A NITROGEN SURFACE-WAVE COLUMN, READ BACKWARDS

The readings. A surfatron at z = 0 launches an azimuthally symmetric wave of frequency 433 MHz along a nitrogen plasma column of radius R = 4 mm. The values below were made for this exercise and rounded as data are. Here n is the electron density and P the power carried by the wave.

z = 0 cm: n = 6.83 × 10¹⁰ cm⁻³
z = 5 cm: n = 5.71 × 10¹⁰ cm⁻³
z = 10 cm: n = 4.72 × 10¹⁰ cm⁻³
z = 15 cm: n = 3.68 × 10¹⁰ cm⁻³
z = 20 cm: n = 2.58 × 10¹⁰ cm⁻³

Each density has an independent standard error σ = 4 × 10⁸ cm⁻³. The wave power is 6.0 ± 0.2 W at z = 0 and 1.7 ± 0.1 W at z = 15 cm. Positions, R and the frequency are taken as free of error.

Wanted: the attenuation constant C in α = C/n, the power θ absorbed per electron, and the electron collision frequency ν.

The model. The density is uniform over the cross-section, θ and ν do not depend on z, and n changes slowly enough along z for the wave to follow the local dispersion relation. The tube wall is left out, and the surroundings have an assumed relative permittivity ε_d = 1. Fields vary as exp(ikz − iωt). The attenuation α is the imaginary part of k, so amplitude falls as exp(−αz) and power as exp(−2αz) where α is constant.

1. Beside "k = (ω/c) √[ε_p ε_d/(ε_p + ε_d)]"

The square root has lost a sign. Without collisions ε_p = 1 − n/n_c, with n_c = ε₀mω²/e². At a planar interface the fields decay away from the surface at the rates κ_p = √(k² − ε_p ω²/c²) in the plasma and κ_d = √(k² − ε_d ω²/c²) in the dielectric. Continuity of the tangential fields gives

ε_p/κ_p + ε_d/κ_d = 0.

Squaring this and solving for k² gives the quoted formula. The squared equation also accepts two positive permittivities, for which the unsquared one has no solution with positive decay rates. A bound wave therefore needs ε_p < 0. The formula then gives k² > 0 if ε_p + ε_d < 0, that is, if

n > n_c(1 + ε_d).

Density above n_c is not enough: between n_c and n_c(1 + ε_d) the formula gives k² < 0.

2. Beside "the same threshold holds for the column"

This needs its own proof, because a thin column is not a plane. Inside, E_z is proportional to I₀(κ_p r); outside, to K₀(κ_d r). The magnetic field H_φ is proportional to (ε/κ²) dE_z/dr, with the same factor on both sides. Write p = κ_p R and q = κ_d R. Continuity of E_z and H_φ at r = R gives

ε_p I₁(p)/[p I₀(p)] + ε_d K₁(q)/[q K₀(q)] = 0,

with p² = q² + (ε_d − ε_p)(ωR/c)².

Since ε_p < 1 ≤ ε_d, p is real and larger than q. Both Bessel fractions are positive, so ε_p must be negative, and

−ε_p/ε_d = (p/q) [I₀(p)/I₁(p)] [K₁(q)/K₀(q)].

Each factor on the right exceeds 1, because I₀ > I₁ and K₁ > K₀ for positive arguments. Hence −ε_p > ε_d, which is the planar threshold again.

Here n_c = 2.33 × 10⁹ cm⁻³ and the threshold is 4.65 × 10⁹ cm⁻³. All five density readings lie above it.

3. Beside "the attenuation is proportional to 1/n"

Where does this come from? Collisions change the permittivity to

ε_p = 1 − (n/n_c)/(1 + iν/ω).

Density and collision frequency enter together, as the complex density n/(1 + iν/ω). To first order in ν/ω this is n − inν/ω. Inserting it into the collisionless function k(n) and expanding gives

α = −(ν/ω) n dk/dn, at fixed ω.

The step uses no particular geometry. It turns a question about loss into one about phase: α = C/n holds where k is a straight line in 1/n. With A = dk/d(1/n) as the slope of that line,

C = νA/ω.

For the plane, expansion at n ≫ n_c(1 + ε_d) gives k ≈ (ω/c)√ε_d [1 + ε_d n_c/(2n)]. Hence α ≈ ν ε_d^(3/2) n_c/(2cn), and the 1/n law follows.

That planar coefficient must not be carried over to this column. The planar limit sets the Bessel ratios to 1, which requires large p and q, whereas the column relation gives q = 0.196 at z = 0 and q = 0.395 at z = 20 cm. The slope A has to come from the relation of comment 2.

4. Beside "hence n falls linearly"

The power balance contains two equations:

dP/dz = −2αP and 2αP = θnπR².

The second is algebraic and fixes the power at each point. With α = C/n it gives

P = θπR²n²/(2C).

Differentiation gives dP/dz = (θπR²n/C) dn/dz. Setting this equal to −θnπR² leaves

dn/dz = −C.

The slope is C and not 2C. Power falls at the relative rate 2α, but P goes as n², so density falls at the relative rate α. Reading the slope as 2C would halve both C and θ.

5. Beside "fit a straight line"

Let z̄ and n̄ be the means of the five positions and densities, and let S = Σ(z_i − z̄)². Least squares gives

C = −Σ(z_i − z̄)n_i/S, n(z) = n̄ − C(z − z̄).

The readings yield C = 2.11 × 10⁹ cm⁻³ per cm and a density at the launcher n₀ = 6.81 × 10¹⁰ cm⁻³. The scatter about the line, with three degrees of freedom, is 3.67 × 10⁸ cm⁻³, which is below the stated σ.

Why use n̄ and C instead of n₀ and C? Their errors are uncorrelated. The covariance of n̄ and C is −(σ²/5S) Σ(z_i − z̄), and this sum is zero. The standard errors are

σ_n̄ = σ/√5, σ_C = σ/√S.

Thus C is known to 1.2 percent. The intercept n₀ = n̄ + Cz̄ shares the error of C: at fixed n̄, a steeper line also starts higher.

6. Beside "P scales as n²"

This can be tested before it is used. The two powers and the fitted densities at the same two places give the exponent

ln(P₁/P₂)/ln(n₁/n₂) = 2.02 ± 0.11,

where the error is that of the powers alone: the root sum of squares of their relative errors, divided by ln(n₁/n₂). The exponent 2 lies inside this interval.

7. Beside "θ follows from the launched power"

Solving the power relation at z = 0 gives

θ = 2CP₀/(πR²n₀²) = 1.08 × 10⁻¹¹ W per electron.

For the error, put n₀ = n̄ + Cz̄ and differentiate the logarithm:

dθ/θ = dP₀/P₀ + (1/C − 2z̄/n₀) dC − (2/n₀) dn̄.

The two terms in the bracket have opposite signs. A steeper line raises θ through C and lowers it through n₀. With independent errors,

(σ_θ/θ)² = (σ_P/P₀)² + (1/C − 2z̄/n₀)² σ_C² + (2/n₀)² σ_n̄².

The density readings contribute 0.70 percent. Treating C and n₀ as independent would have given 1.5 percent, which overstates this part. The power reading contributes 3.3 percent and is the larger source. Together they give

θ = (1.08 × 10⁻¹¹ ± 3.7 × 10⁻¹³) W.

Halving the power error would therefore improve θ more than halving the random density errors would. It would not change C, which contains no power.

8. Beside "the slope measures collisions"

It does so once A is known. Solving the column relation of comment 2 at the fitted densities gives k = 49.9 m⁻¹ at z = 0, 64.1 m⁻¹ at z = 10 cm and 99.3 m⁻¹ at z = 20 cm. The wavelength shortens as the density falls.

Is k straight in 1/n over this range? The slope dk/d(1/n) is 2.15 × 10¹⁰ cm⁻⁴ between the first two points and 2.04 × 10¹⁰ cm⁻⁴ between the last two. They agree within a tenth, and to that accuracy the 1/n law follows for this column. The slope between the end points, A = 2.07 × 10¹⁰ cm⁻⁴, is the mean of dk/d(1/n) over 1/n. It gives

ν = ωC/A = 2.76 × 10⁸ s⁻¹, ν/ω = 0.102.

The expansion in comment 3 was carried to first order in this ratio, whose square is 0.010.

Errors reach ν by two routes: directly through C, and through the densities at which A is evaluated. Shift n̄ by σ_n̄ and then C by σ_C, recompute both end densities, A and ν each time, and add the two changes in squares. The result is σ_ν = 3.4 × 10⁶ s⁻¹, or 1.2 percent.

The choice of A matters more than this. Using A from the first half of the column gives ν = 2.66 × 10⁸ s⁻¹; from the second half, 2.81 × 10⁸ s⁻¹. Their difference exceeds the reading error, so σ_ν alone is not the full uncertainty of ν.

The inverse density 1/n is varied in the figure, which shows the collisionless k of the column, the straight line of slope A through its end points and the k of a planar interface, all at 433 MHz with R = 4 mm and ε_d = 1. Between the two marked fitted densities the column curve stays close to the line, bending slightly above it. The planar curve lies far below and is almost flat, so its slope cannot stand in for A.

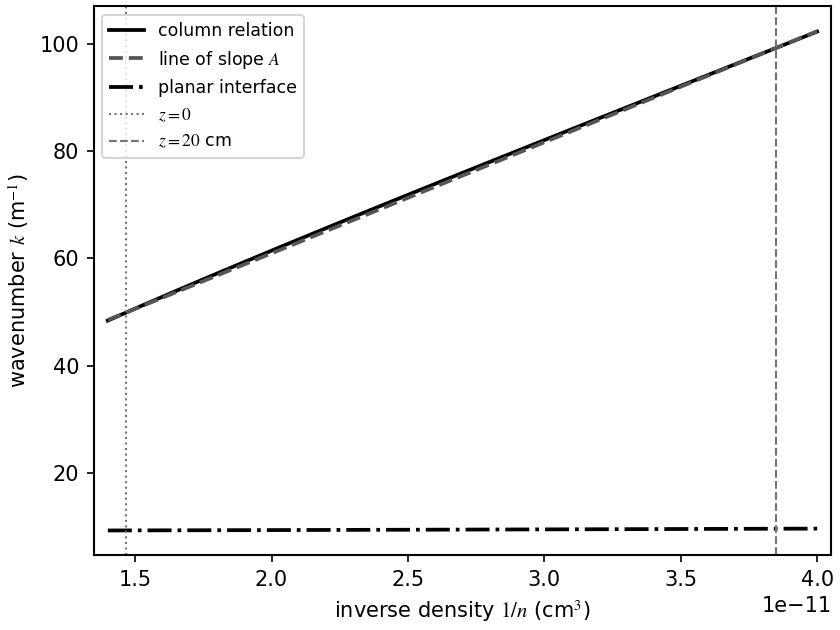

9. Beside "the errors are independent"

A calibration error is not. Let every density be multiplied by a common factor g. The slope C and the intercept n₀ both acquire the factor g, so θ, which goes as C/n₀², acquires 1/g. More readings do not reduce this error, since each carries the same factor.

For g = 1.05, C rises by 5.0 percent and θ falls by 4.8 percent. Recomputing A at the scaled densities gives a rise of ν by 4.5 percent. The exponent in comment 6 does not change, because it contains a density ratio. Agreement with n² is thus no check on the density calibration.

10. Beside "the column ends where n = 0"

Without collisions, a bound wave is lost earlier, at n = n_c(1 + ε_d). If α = C/n held down to that density, the fitted line would reach it at

z = [n₀ − n_c(1 + ε_d)]/C = 30.1 cm,

whereas it would reach zero at 32.3 cm. At the threshold the wave would still carry the fraction [n_c(1 + ε_d)/n₀]² = 0.0047 of the launched power. The readings stop at z = 20 cm, so both positions are extrapolations of the model.